Dear colleague,

The stored levels of a symmetric subthreshold latch, in thermal units, depend on two numbers. Take two cross-coupled inverters with equal, constant node capacitances $C$. Each transistor carries

$$I=I_0e^{V_{GS}/(nv_t)}\left(1-e^{-V_{DS}/v_t}\right),$$

where $V_{GS}$ and $V_{DS}$ are magnitudes, $v_t=k_BT/q$, and the slope factor $n\ge1$ is constant.

**Scaling.** Write the node voltages as $V_{DD}/2+v_tx_i$, put $s=V_{DD}/(2v_t)$, and measure time in units of $Cv_te^{-s/n}/(2I_0)$. Pull-up minus pull-down current gives

$$\dot x_2=-\sinh(x_1/n)-e^{-s}\sinh(x_2-x_1/n),$$

and likewise with the nodes exchanged. The remaining parameters are $s$ and $n$.

**Levels.** Steady states obey $x_2=-g(x_1)$ and $x_1=-g(x_2)$, with

$$g(x)=\operatorname{arsinh}\left(e^s\sinh\frac xn\right)-\frac xn,$$

$$ng'(x)=\left[1-(1-e^{-2s})\operatorname{sech}^2\frac xn\right]^{-1/2}-1.$$

Since $g$ is odd and increasing, $g(g(x_1))=x_1$ forces $g(x_1)=x_1=-x_2$. Its slope falls from $(e^s-1)/n$ at the origin towards zero. A single positive fixed point $u$, with $g'(u)<1$, therefore exists when $s>s_0=\ln(1+n)$, that is, above

$$V_{\min}=2v_t\ln(1+n).$$

The Jacobian eigenvalues, $-e^{-s}\cosh(x_2-x_1/n)\,(1\pm g')$, make the centre stable below $V_{\min}$ and the states $(\pm u,\mp u)$ stable above it. These nodes lie at $V_{DD}/2\pm y$, where $y=v_tu$ and

$$e^{V_{DD}/(2v_t)}=\frac{\sinh[(1+1/n)y/v_t]}{\sinh[y/(nv_t)]}.\tag{1}$$

**Near onset.** Put $\delta=s-s_0$. Using $\ln(\sinh z/z)=z^2/6-z^4/180+\dots$ in (1),

$$\delta=\frac{n+2}{6n}u^2\left[1-\frac{n^2+2n+2}{30n^2}u^2+O(u^4)\right].$$

Inversion gives

$$y=\sqrt{\frac{3nv_t(V_{DD}-V_{\min})}{n+2}}\left[1+\frac{n^2+2n+2}{10n(n+2)}\delta+O(\delta^2)\right].$$

**Near the rails.** The low node sits at $v_t\ell$, with $\ell=s-u$, and (1) becomes

$$\ell=\ln\frac{1-e^{-2(1+1/n)u}}{1-e^{-2u/n}}.$$

For large supply, iterating from $u=s$ with $\epsilon=e^{-2s/n}\ll1$ gives

$$\ell=\epsilon\left[1+\left(\frac12+\frac2n\right)\epsilon-\epsilon^n+O(\epsilon^2)\right].$$

**Slope factor.** At $n=1$, (1) reads $e^s=2\cosh u$, so $u_1=\operatorname{arcosh}(e^s/2)$ for $s>\ln2$. There $\partial s/\partial u=\tanh u$ and $\partial s/\partial n=u/\sinh2u$, whence

$$u=u_1-\frac{(n-1)u_1}{2\sinh^2u_1}+O\left((n-1)^2\right).$$

For large $n$ at fixed $u$, expanding $e^s=\cosh u+\sinh u\coth(u/n)$ gives

$$s=\ln n+\ln\frac{\sinh u}{u}+\frac{u\coth u}{n}+O(n^{-2}).$$

The supply needed for a given splitting thus grows logarithmically with $n$, whereas $\epsilon\ll1$ demands $s\gg n/2$. At fixed supply, bistability ends at $n_c=e^s-1$.

**Temperature.** At fixed $V_{DD}$ and $n$, cooling leads to the rail regime. Heating ends bistability at $T_c=qV_{DD}/(2k_Bs_0)$; since $\delta=s_0(T_c/T-1)$, $y$ vanishes as $(T_c-T)^{1/2}$.

**Your setting.** Model the bulk silicon latch at 398 K and $V_{DD}$ = 120 mV with an assumed $n$ = 1.6. Then $v_t$ = 34.3 mV, $s$ = 1.75 and $V_{\min}$ = 65.5 mV. Equation (1) gives $y$ = 55.3 mV, so the model stores 4.7 mV and 115.3 mV. Its limits are $n_c$ = 4.75 and $T_c$ = 729 K.

With $\delta$ = 0.794 and $\epsilon$ = 0.112, the expansions give:

| Expansion | Leading $y$ (mV) | Corrected $y$ (mV) |
|---|---|---|
| Onset | 49.9 | 55.2 |
| Rail | 56.1 | 55.5 |
| About $n=1$ | 58.9 | 56.5 |

Define the crossover as the supply where the leading onset form and the leading rail form, $y=v_t(s-\epsilon)$, miss (1) by equal and opposite amounts. It lies at 97.0 mV, so your latch operates on the rail side.

The supply $V_{DD}$ is varied in the figure at fixed $T$ = 398 K and $n$ = 1.6, comparing $y$ from (1) with the two leading forms. The stored levels coincide up to $V_{\min}$ = 65.5 mV, then separate as a square root and approach the rails. The onset form falls below the full result and the rail form lies above it, with the rail form the closer of the two beyond 97.0 mV.

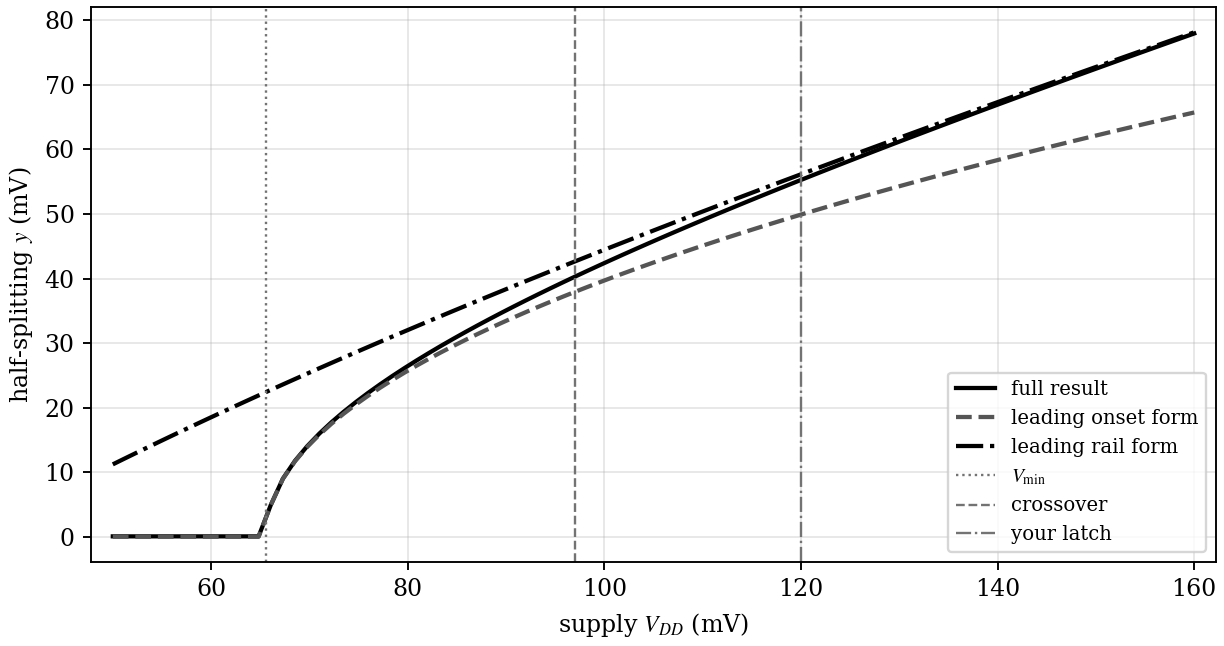

